# Coffee-ring mass versus drying time for a thin pinned drop

A circular drop of a nanoparticle dispersion dries on a flat printed pixel while its contact line stays fixed at the pixel's rim. Liquid flows outward to keep the rim wet, and the particles it carries collect there. This page derives the fraction $f$ of all particles that sit in the edge ring at time $t$:

$$
f(t)=\left[1-\left(1-\frac{t}{t_f}\right)^{3/4}\right]^{4/3},
$$

where $t_f$ is the total drying time.

## Premises and conventions

1. **Shape.** The drop is thin: its centre height is much smaller than its base radius $R$, and terms of second order in the surface slope are dropped. The contact line is pinned at $r=R$. Surface tension sets the shape at every moment, so the pressure inside the drop is uniform to leading order. Gravity is left out.
2. **Evaporation.** Vapour leaves by steady diffusion through still gas at uniform temperature. The vapour density is $\rho_s$ at the liquid surface and $\rho_\infty$ far away, both constant, with $\Delta\rho=\rho_s-\rho_\infty>0$. The dry substrate absorbs and emits no vapour. Because the drop is thin, the gas sees it as a flat disk.
3. **Particles.** They do not evaporate, start at uniform concentration $c_0$ (mass per volume), stay uniform over the depth, and move sideways with the depth-averaged liquid velocity alone. They change neither the shape, nor the evaporation, nor the flow.
4. **Ring.** Particles that reach $r=R$ stay there. The ring is treated as a line of zero width.

The liquid has constant density $\rho_l$. The evaporation flux $J$ is the liquid volume lost per base area and time. The depth-averaged radial velocity $u$ is positive outward. Two dimensionless variables carry most of the algebra:

$$
\tau=\frac{t}{t_f},\qquad s=1-\frac{r^2}{R^2}.
$$

The centre is at $s=1$ and the edge at $s=0$.

## Step 1: the shape of the drop

For small slopes, the pressure jump across the surface is proportional to the linearised curvature. Uniform pressure therefore means

$$
\frac1r\frac{\partial}{\partial r}\left(r\frac{\partial h}{\partial r}\right)=\text{a function of } t \text{ alone}.
$$

Two integrations give $h=A+Br^2$; the logarithmic solution is excluded because the height is finite at the centre. With $h(R,t)=0$ and centre height $h_0(t)$,

$$
h(r,t)=h_0(t)\left(1-\frac{r^2}{R^2}\right)=h_0(t)\,s .
$$

The volume is

$$
V=\int_0^R 2\pi r\,h\,dr=\frac{\pi R^2h_0}{2}.
$$

## Step 2: the evaporation flux

Steady diffusion means that the vapour density $\rho_v$ obeys Laplace's equation above the substrate. Oblate spheroidal coordinates fit a disk:

$$
r=R\sqrt{(1+\zeta^2)(1-\mu^2)},\qquad z=R\,\zeta\mu,\qquad \zeta\ge0,\quad 0\le\mu\le1 .
$$

The surface $\zeta=0$ is the disk, on which $\mu=\sqrt{1-r^2/R^2}$. The surface $\mu=0$ is the dry substrate outside it. For a function of $\zeta$ alone, Laplace's equation reduces to

$$
\frac{d}{d\zeta}\left[(1+\zeta^2)\frac{d\rho_v}{d\zeta}\right]=0 .
$$

Its solution with $\rho_v=\rho_s$ at $\zeta=0$ and $\rho_v\to\rho_\infty$ for $\zeta\to\infty$ is

$$
\rho_v=\rho_s-\frac{2\Delta\rho}{\pi}\arctan\zeta .
$$

On the dry substrate the normal derivative is taken along $\mu$. It vanishes because $\rho_v$ does not depend on $\mu$, so the no-flux condition holds too.

On the disk, a small step $dz$ at fixed $r$ changes $\zeta$ by $dz/(R\mu)$ to first order. With vapour diffusivity $D$, the mass flux is

$$
-D\left.\frac{\partial\rho_v}{\partial z}\right|_{z=0}
=\frac{2D\Delta\rho}{\pi R\mu}.
$$

Division by $\rho_l$ turns this into a liquid volume flux:

$$
J(r)=\frac{J_0}{\sqrt{1-r^2/R^2}}=\frac{J_0}{\sqrt s},
\qquad J_0=\frac{2D\Delta\rho}{\pi\rho_lR}.
$$

The flux diverges at the edge, but its integral is finite.

## Step 3: the drying time

From $s=1-r^2/R^2$ follows $r\,dr=-\tfrac12R^2ds$. The total volume loss per time is then

$$
\int_0^R2\pi r\,J\,dr=\pi R^2J_0\int_0^1\frac{ds}{\sqrt s}=2\pi R^2J_0 .
$$

Setting this equal to $-dV/dt=-\tfrac12\pi R^2\,dh_0/dt$ gives

$$
\frac{dh_0}{dt}=-4J_0 .
$$

The right side is constant, because neither $R$ nor $\Delta\rho$ changes. With initial centre height $H$,

$$
h_0(t)=H(1-\tau),\qquad
t_f=\frac{H}{4J_0}=\frac{\pi\rho_lRH}{8D\Delta\rho}.
$$

Height and volume both fall linearly in time, and $1-\tau$ is the fraction of liquid left.

## Step 4: the outward flow

Consider the liquid inside a fixed cylinder of radius $r$. Its volume changes through evaporation at the top and flow through the side:

$$
\frac{d}{dt}\int_0^r2\pi r'h\,dr'
=-\int_0^r2\pi r'J\,dr'-2\pi r\,h\,u .
$$

Solved for the flow, this reads

$$
r\,h\,u=-\int_0^r r'\left(J+\frac{\partial h}{\partial t}\right)dr' .
$$

The two integrals are

$$
\int_0^r r'J\,dr'=\frac{R^2J_0}{2}\int_s^1\frac{ds'}{\sqrt{s'}}
=J_0R^2\left(1-\sqrt s\right),
$$

$$
\int_0^r r'\frac{\partial h}{\partial t}\,dr'
=-2J_0R^2\int_s^1s'\,ds'=-J_0R^2\left(1-s^2\right).
$$

Their sum with the minus sign in front gives

$$
r\,h\,u=J_0R^2\left(\sqrt s-s^2\right).
$$

For $0<s<1$ the bracket is positive, so the liquid moves outward everywhere between centre and edge. Division by $h=h_0s$ leaves

$$
r\,u=\frac{J_0R^2}{h_0}\left(s^{-1/2}-s\right).
$$

## Step 5: the path of a particle

A particle at radius $r(t)$ moves with $dr/dt=u$. Hence $ds/dt=-2ru/R^2$, or

$$
\frac{ds}{dt}=-\frac{2J_0}{h_0}\left(s^{-1/2}-s\right).
$$

Step 3 gives $J_0/h_0=1/[4t_f(1-\tau)]$. In terms of $\tau$,

$$
\frac{ds}{d\tau}=-\frac{1}{2(1-\tau)}\left(s^{-1/2}-s\right).
$$

The substitution $w=s^{3/2}$ makes this linear. Since $dw=\tfrac32s^{1/2}ds$,

$$
\frac{dw}{d\tau}=-\frac34\,\frac{1-w}{1-\tau}.
$$

Separation of variables, from the starting value $w_i$ at $\tau=0$, gives

$$
\ln\frac{1-w}{1-w_i}=-\frac34\ln(1-\tau),
\qquad
1-w=(1-w_i)(1-\tau)^{-3/4}.
$$

The particle reaches the edge when $w=0$. The particles that arrive exactly at time $\tau$ therefore started at

$$
w_*(\tau)=1-(1-\tau)^{3/4},
\qquad
s_*(\tau)=\left[1-(1-\tau)^{3/4}\right]^{2/3}.
$$

At a given time, $w$ increases with $w_i$, so particles keep their radial order. All those that started closer to the edge, with $s_i<s_*$, are already in the ring. All those with $s_i>s_*$ are still in the liquid.

## Step 6: counting the particles

The initial particle mass per base area is $c_0Hs$. The mass that started between $s=0$ and $s=s_*$ is

$$
m=\pi R^2c_0H\int_0^{s_*}s\,ds=\frac{\pi R^2c_0H}{2}\,s_*^2 .
$$

The total mass $M$ is the same expression with $s_*=1$, so $M=\tfrac12\pi R^2c_0H$. The ring fraction is $f=m/M=s_*^2$:

$$
\boxed{\,f=\left[1-\left(1-\frac{t}{t_f}\right)^{3/4}\right]^{4/3},\qquad 0\le t\le t_f\,}
$$

The drop's size, the diffusivity and the vapour density enter through $t_f$ alone. The concentration $c_0$ cancels.

## Step 7: the same result from the flux into the edge

The ring mass can also be found by adding up what arrives at the edge. This needs the concentration $c(s,\tau)$ in the liquid. The particle mass between two neighbouring moving circles is conserved:

$$
c\,(1-\tau)\,s\,ds=c_0\,s_i\,ds_i .
$$

Here $s\,ds=\tfrac23w^{1/3}dw$, and likewise for the starting values. The path equation gives $w_i=1-(1-w)(1-\tau)^{3/4}$, hence $dw_i/dw=(1-\tau)^{3/4}$ at fixed $\tau$. Together,

$$
\frac{c}{c_0}=(1-\tau)^{-1/4}\left(\frac{w_i}{w}\right)^{1/3}.
$$

Near the edge $w_i\to w_*$ and $w^{1/3}=\sqrt s$, so $c$ grows as $1/\sqrt s$. The volume flow $r\,h\,u$ falls there as $J_0R^2\sqrt s$. The product is finite, and the ring gains mass at the rate

$$
\frac{dm}{dt}=2\pi\lim_{s\to0}(r\,c\,h\,u)
=2\pi J_0R^2c_0\,(1-\tau)^{-1/4}\,w_*^{1/3}.
$$

Division by $M$ and multiplication by $t_f=H/(4J_0)$ yield

$$
\frac{df}{d\tau}=(1-\tau)^{-1/4}\left[1-(1-\tau)^{3/4}\right]^{1/3}.
$$

This is the derivative of the boxed formula, and both expressions start from $f(0)=0$. The two routes agree.

The growth of $c$ at the edge also shows what premise 3 demands. Close enough to the edge, $c$ exceeds any fixed packing limit, yet the model lets the particles follow the liquid unhindered. The formula therefore counts arrivals at the edge and does not describe the width or height of the ring.

## Reading the formula

**Symmetric form.** Let $v=1-\tau$ be the fraction of liquid left. Raising the result to the power $3/4$ gives

$$
f^{3/4}+v^{3/4}=1 .
$$

Ring fraction and liquid fraction can be exchanged. Solving for the time at which a chosen fraction $f$ has arrived is then immediate:

$$
\frac{t}{t_f}=1-\left(1-f^{3/4}\right)^{4/3}.
$$

When half the liquid has gone, the ring holds a fraction 0.300 of the particles. By the exchange symmetry, half the particles have arrived when the liquid fraction left is that same number, at $t/t_f=$ 0.700.

**Particles lag behind evaporation.** For any number $a$ between 0 and 1, $a^{3/4}>a$. The symmetric form then gives $f+v<1$, or $f<\tau$ for $0<\tau<1$. The mean concentration in the remaining liquid,

$$
\bar c=c_0\,\frac{1-f}{1-\tau},
$$

is therefore larger than $c_0$ during drying.

**Start.** For small $\tau$, $1-(1-\tau)^{3/4}\approx\tfrac34\tau$, so

$$
f\approx\left(\frac{3\tau}{4}\right)^{4/3}.
$$

The ring starts with zero growth rate, because the liquid next to the edge is thin and holds few particles.

**End.** For $\tau\to1$, expansion in $(1-\tau)^{3/4}$ gives

$$
1-f\approx\frac43(1-\tau)^{3/4}.
$$

All particles are in the ring at $t_f$. The growth rate $df/d\tau$ diverges as $(1-\tau)^{-1/4}$, because the same evaporation flux drains an ever thinner layer.

Reduced time $t/t_f$ runs from the start to the end of drying in the plot, which compares the ring fraction $f$ with the evaporated liquid fraction $\tau$; no other parameter has to be fixed. The ring curve starts flat, stays below the straight evaporation line throughout drying, and steepens to meet it at $t_f$.

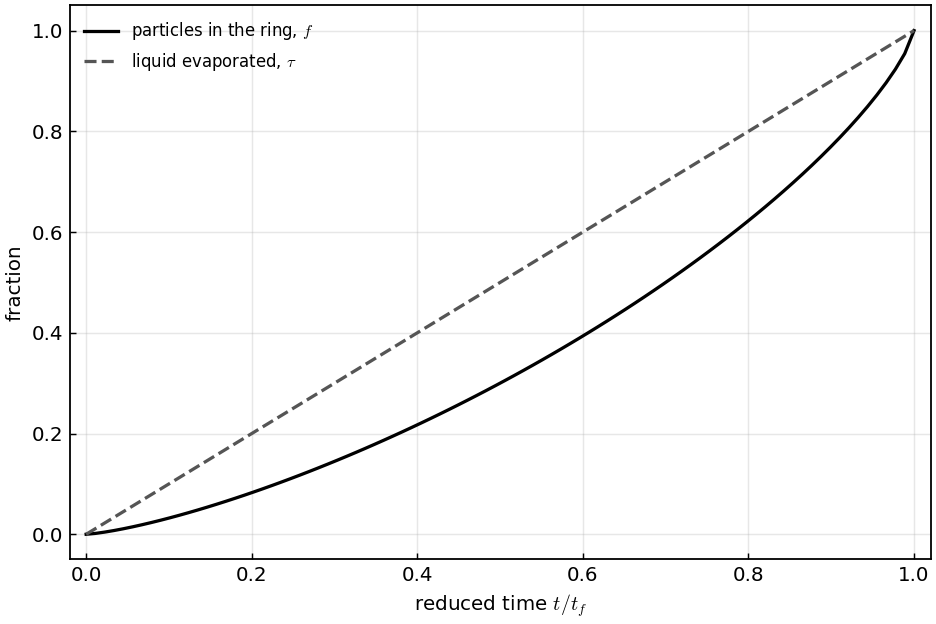

## Illustration: a silica nanoparticle drop on a printed pixel

A model drop of silica nanoparticle dispersion covers a circular pixel of radius $R=$ 50 µm. Its initial centre height is $H=$ 5 µm, and it holds $c_0=$ 5 kg/m³ of silica. Drying is stopped at $t=$ 0.2 s. How much silica is in the ring?

The carrier is a model liquid with three assumed parameters: vapour diffusivity $D=$ 0.25 cm²/s, vapour density difference $\Delta\rho=$ 0.01 kg/m³, and liquid density $\rho_l=$ 1000 kg/m³. The results below belong to this model.

1. **Flux at the centre.** $J_0=2D\Delta\rho/(\pi\rho_lR)=$ 3.18 µm/s.
2. **Drying time.** $t_f=H/(4J_0)=$ 0.393 s, so $\tau=t/t_f=$ 0.509 and the liquid fraction left is 0.491.
3. **Ring fraction.** $f=[1-(1-\tau)^{3/4}]^{4/3}=$ 0.308.
4. **Masses.** The drop holds $M=\tfrac12\pi R^2Hc_0=$ 98.2 pg of silica. The ring has received $fM=$ 30.3 pg, and 67.9 pg is still in the liquid.
5. **Remaining dispersion.** Its mean concentration is $\bar c=c_0(1-f)/(1-\tau)=$ 7.05 kg/m³.